# Edge contact to a graphene nanoribbon: how far does the interface dipole reach?

An interface dipole at an edge contact shifts the bands beside the metal. This worked problem derives the decay of that shift along the ribbon and shows what it implies for Fermi-level pinning.

## Problem

A metal with a planar face touches the end of a model graphene nanoribbon. The metal fills the half-space $x<0$. The ribbon runs along $x>0$, has thickness $t$ along $z$ and width $W$ along $y$, and is centred on $y=z=0$. Charge transfer at the contact creates an interface dipole, which covers the end face of the ribbon and no other part of the metal.

**Premises**

- The metal is an ideal conductor, and its face extends without limit along $y$ and $z$.
- Ribbon and surroundings have one common permittivity $\varepsilon$.
- Apart from the dipole layer, the region $x>0$ contains no charge. In particular, the ribbon has no mobile or fixed charge that screens.
- The dipole layer is uniform, and its thickness $d$ tends to zero at a fixed potential step $\Delta V$.
- The bands shift rigidly with the electrostatic potential at the mid-plane $z=0$.

**Sign convention.** The potential $V$ is zero just outside the bare metal face. A positive $\Delta V$ means that the potential just outside the dipole layer is higher than that. An electron has charge $-q$ with $q>0$, so a potential $V$ shifts a band edge by $-qV$.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Electrostatic thickness of the ribbon | $t$ | 0.3 nm | assumed |
| Width of the ribbon | $W$ | 50 nm | assumed |
| Dipole step | $\Delta V$ | 0.5 V | assumed |
| Pinning slope at the contact | $S_0$ | 0.1 | assumed |
| Difference in work function between two metals | $\delta\Phi$ | 0.5 eV | assumed |
| Temperature | $T$ | 300 K | given |
| Positions | $x$ | 1, 3 and 10 nm | given |

The slope $S_0$ is the change of the band edge at the contact, measured from the metal's Fermi level, per change of the metal's work function. The value 0 means complete pinning, and 1 means none.

**Questions**

1. Treat the ribbon as a sheet, $W\to\infty$. Find the mid-plane potential $V(x)$ and its form at large $x$.
2. Evaluate it at the three positions.
3. At what distance has the potential fallen to $k_BT/q$?
4. Does the width $W$ justify the sheet treatment at these positions?
5. How does the pinning slope change along the ribbon, and where does it reach 0.9?

## Solution

### 1. Potential of the dipole layer

**One strip of the layer.** Represent the dipole by a charge per area $\sigma$ at distance $d$ from the metal, together with the opposite charge that it induces on the metal. In the sheet limit nothing depends on $y$. A strip of the layer between $z'$ and $z'+dz'$ is then a line charge $\sigma\,dz'$ at $x=d$.

The conducting face is replaced by an image line of opposite charge at $x=-d$. The two lines give, for $x>0$,

$$
dV=\frac{\sigma\,dz'}{4\pi\varepsilon}\,
\ln\frac{(x+d)^2+(z-z')^2}{(x-d)^2+(z-z')^2}.
$$

This vanishes at $x=0$, as the conductor requires.

**Thin layer.** To first order in $d$ the logarithm is

$$
\frac{4xd}{x^2+(z-z')^2}.
$$

Define the step as $\Delta V=\sigma d/\varepsilon$ and hold it fixed while $d\to0$. Then

$$
dV=\frac{\Delta V}{\pi}\,\frac{x\,dz'}{x^2+(z-z')^2}.
$$

The permittivity has been absorbed in $\Delta V$. Once the step is given, the potential does not depend on $\varepsilon$.

**Sum over the sheet edge.** Integration over $-t/2<z'<t/2$ gives

$$
V(x,z)=\frac{\Delta V}{\pi}\left[
\arctan\frac{z+t/2}{x}-\arctan\frac{z-t/2}{x}\right].
$$

The limit $x\to0^+$ confirms the meaning of $\Delta V$. For $|z|<t/2$ the two arctangents tend to $\pi/2$ and $-\pi/2$, so $V\to\Delta V$. For $|z|>t/2$ they tend to the same value, so $V\to0$ in front of the bare metal.

**Mid-plane.** At $z=0$ the two terms add:

$$
\boxed{V(x)=\frac{2\Delta V}{\pi}\arctan\frac{t}{2x}}
$$

At $x=t/2$ the arctangent equals $\pi/4$, and the potential is $\Delta V/2$. The thickness of the sheet therefore sets the length scale of the decay: half of the step is lost within 0.150 nm of the contact.

**Other planes in the sheet.** For $\Delta V>0$ and $z>0$,

$$
\frac{\partial V}{\partial z}=\frac{\Delta V}{\pi}\left[
\frac{x}{x^2+(z+t/2)^2}-\frac{x}{x^2+(z-t/2)^2}\right]<0,
$$

because the first denominator is the larger one. By symmetry the potential also falls towards negative $z$. At a given $x$ the mid-plane thus has the largest potential, and an upper bound found there holds through the whole thickness.

**Large distance.** Set $u=t/(2x)$. For $u>0$ the arctangent obeys

$$
u-\frac{u^3}{3}<\arctan u<u .
$$

Hence, as $x/t\to\infty$,

$$
V(x)\simeq\frac{\Delta V\,t}{\pi x}.
$$

For positive $\Delta V$ this tail lies above the full expression. The inequality bounds the difference, as a fraction of the tail, by $u^2/3=t^2/(12x^2)$. At $x=$ 1 nm the bound is 0.75 %.

### 2. Values along the ribbon

At the first position the argument of the arctangent is

$$
\frac{t}{2x}=\frac{0.3\ \mathrm{nm}}{2\times 1\ \mathrm{nm}}=0.150,
$$

which is a pure number, as it must be. The potential follows in volts:

$$
V=\frac{2\times 0.5\ \mathrm{V}}{\pi}\arctan(0.150)
=0.0474\ \mathrm{V}.
$$

The same steps give the other rows:

| $x$ (nm) | $V(x)$ (mV) | Tail $\Delta V\,t/(\pi x)$ (mV) | $V/\Delta V$ (%) |
|---|---|---|---|
| 1 | 47.39 | 47.75 | 9.48 |
| 3 | 15.90 | 15.92 | 3.18 |
| 10 | 4.774 | 4.775 | 0.955 |

With the positive step chosen here, the band edges are lowered by these amounts, read in meV. A negative step of the same size raises them by the same amounts.

### 3. Distance at which the shift equals the thermal energy

Call the target potential $V_*$. For $0<V_*<\Delta V$ the boxed formula can be solved for $x$:

$$
x_*=\frac{t}{2\tan\!\left(\dfrac{\pi V_*}{2\Delta V}\right)}.
$$

At 300 K the thermal voltage is

$$
V_*=\frac{k_BT}{q}=25.9\ \mathrm{mV}.
$$

It is smaller than $\Delta V$, so the solution exists. The argument of the tangent is the pure number 0.0812, and

$$
x_*=\frac{0.3\ \mathrm{nm}}{2\tan(0.0812)}
=1.84\ \mathrm{nm}.
$$

Since $V(x)$ decreases with $x$, the dipole shifts the bands of this model ribbon by less than $k_BT$ everywhere beyond $x_*$.

### 4. Is the ribbon wide enough to be a sheet?

**Potential for finite width.** Now let the dipole cover a rectangle of width $W$ and height $t$. A small area $dA$ of the layer carries the charge $\sigma\,dA$, which has a point image of opposite sign. On the centre line $y=z=0$, the first-order term in $d$ is

$$
dV=\frac{\sigma\,dA}{4\pi\varepsilon}\,\frac{2xd}{r^3}
=\frac{\Delta V}{2\pi}\,\frac{x\,dA}{r^3},
\qquad r^2=x^2+y'^2+z'^2 .
$$

Integration over $-W/2<y'<W/2$ gives

$$
\int_{-W/2}^{W/2}\frac{x\,dy'}{r^3}
=\frac{xW}{(x^2+z'^2)\sqrt{x^2+z'^2+W^2/4}} .
$$

An antiderivative of the right-hand side with respect to $z'$ is

$$
2\arctan\frac{Wz'}{2x\sqrt{x^2+z'^2+W^2/4}} .
$$

Insert the limits $z'=\pm t/2$ and multiply by $\Delta V/(2\pi)$:

$$
V_W(x)=\frac{2\Delta V}{\pi}\arctan
\frac{Wt}{2x\sqrt{4x^2+W^2+t^2}} .
$$

For $W\to\infty$ this returns the sheet formula. For $x$ much larger than both $W$ and $t$ it becomes

$$
V_W(x)\simeq\frac{\Delta V\,Wt}{2\pi x^2},
$$

so a ribbon of finite width ends with a faster decay than a sheet.

The step from the sheet to a ribbon of finite width is plotted for $t=$ 0.3 nm, $W=$ 50 nm and $\Delta V=$ 0.5 V, with the thermal voltage at 300 K as a horizontal line. Near the contact the two curves coincide, and they cross the thermal voltage at practically the same distance. They separate visibly once $x$ becomes comparable with $W$, where the potential of the finite ribbon turns to its steeper decay.

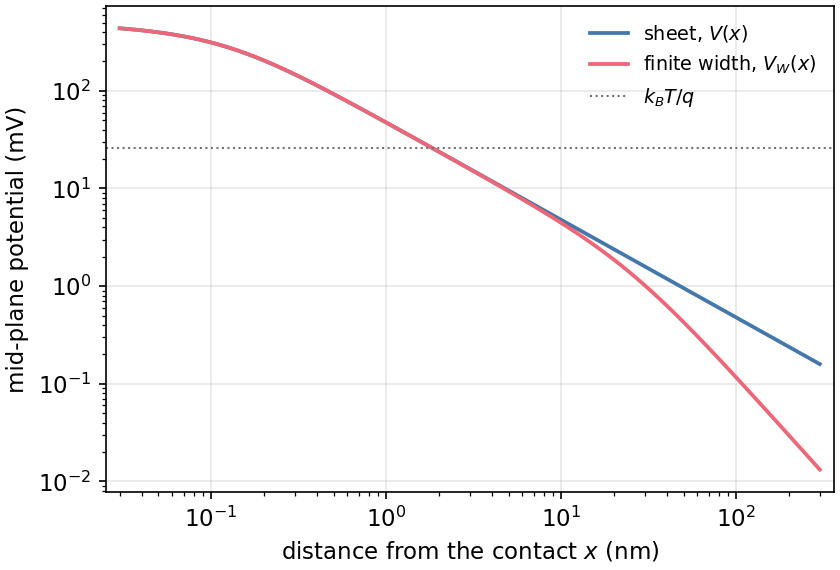

**A criterion.** Compared with the sheet formula, the argument of the arctangent is multiplied by

$$
s=\frac{W}{\sqrt{W^2+4x^2+t^2}}<1 .
$$

The arctangent is concave for positive arguments and vanishes at zero. Therefore $\arctan(su)\ge s\arctan u$, and

$$
s\le\frac{V_W(x)}{V(x)}<1 .
$$

With $1/\sqrt{1+a}\ge1-a/2$ for $a\ge0$, the relative error of the sheet treatment obeys

$$
1-\frac{V_W(x)}{V(x)}\le\frac{4x^2+t^2}{2W^2}.
$$

For the sheet treatment it is thus sufficient that $W$ is large compared with $x$ and $t$.

| $x$ (nm) | $V_W(x)$ (mV) | $1-V_W/V$ (%) | Bound (%) |
|---|---|---|---|
| 1 | 47.35 | 0.080 | 0.082 |
| 3 | 15.79 | 0.71 | 0.72 |
| 10 | 4.433 | 7.2 | 8.0 |

At all three positions the error is below one tenth of the potential. Its sign is known too: for $\Delta V>0$ the sheet formula overestimates the potential on the centre line. Finite width therefore strengthens the conclusion that the dipole's influence decays.

### 5. Pinning slope along the ribbon

**Band edge relative to the metal.** Let $\Phi$ be the metal's work function, measured from its Fermi level $E_F$ to the electron reference level just outside the bare face. Let $\chi$ be the depth of the ribbon's conduction-band edge $E_C$ below the local reference level. The potential lowers that level by $qV(x)$, so

$$
E_C(x)-E_F=\Phi-\chi-qV(x).
$$

**What pinning at the contact requires.** Just outside the layer, $V=\Delta V$. When the metal is changed, the slope there is

$$
S_0=\frac{d(\Phi-\chi-q\Delta V)}{d\Phi}
=1-q\frac{d\Delta V}{d\Phi},
$$

with $\chi$ held fixed. The dipole step must then follow the work function according to

$$
q\frac{d\Delta V}{d\Phi}=1-S_0 .
$$

**Slope at a distance.** The potential $V(x)$ is proportional to $\Delta V$. Differentiation of $E_C(x)-E_F$ gives

$$
\boxed{S(x)=1-(1-S_0)\,\frac{2}{\pi}\arctan\frac{t}{2x}}
$$

At the contact $S=S_0$. For $x\to\infty$ the slope tends to 1, whatever the value of $S_0$. Even complete pinning at the edge, $S_0=0$, leaves the distant bands unpinned. Under the stated premises they follow the metal's work function.

**Numbers.** Replace one metal by another whose work function is larger by $\delta\Phi=$ 0.5 eV. With a constant slope $S_0$ the band edge moves by $S(x)\,\delta\Phi$:

| Position | $S$ | Shift of $E_C-E_F$ (eV) |
|---|---|---|
| At the contact, $x\to0^+$ | 0.1 | 0.0500 |
| $x=$ 1 nm | 0.915 | 0.457 |
| $x=$ 3 nm | 0.971 | 0.486 |
| $x=$ 10 nm | 0.991 | 0.496 |

To find where the slope reaches a target $S_*$ with $S_0<S_*<1$, solve the boxed formula for $x$:

$$
x_S=\frac{t}{2\tan\!\left(\dfrac{\pi}{2}\,\dfrac{1-S_*}{1-S_0}\right)} .
$$

For $S_*=$ 0.9 this gives

$$
x_S=\frac{0.3\ \mathrm{nm}}{2\tan(0.175)}
=0.851\ \mathrm{nm}.
$$

## Answers

1. The mid-plane potential is $V(x)=(2\Delta V/\pi)\arctan[t/(2x)]$, with the tail $\Delta V\,t/(\pi x)$.
2. At 1, 3 and 10 nm it is 47.4, 15.9 and 4.77 mV.
3. It equals $k_BT/q$ at 1.84 nm from the contact.
4. The sheet treatment overestimates the centre-line potential by less than one tenth of its value at the three positions.
5. The pinning slope rises from 0.1 at the contact to 0.9 at 0.851 nm and tends to 1 far away. The edge dipole pins the bands beside the metal, but it cannot pin them far from the contact.

The numerical values belong to the model ribbon with the assumed parameters in the data table.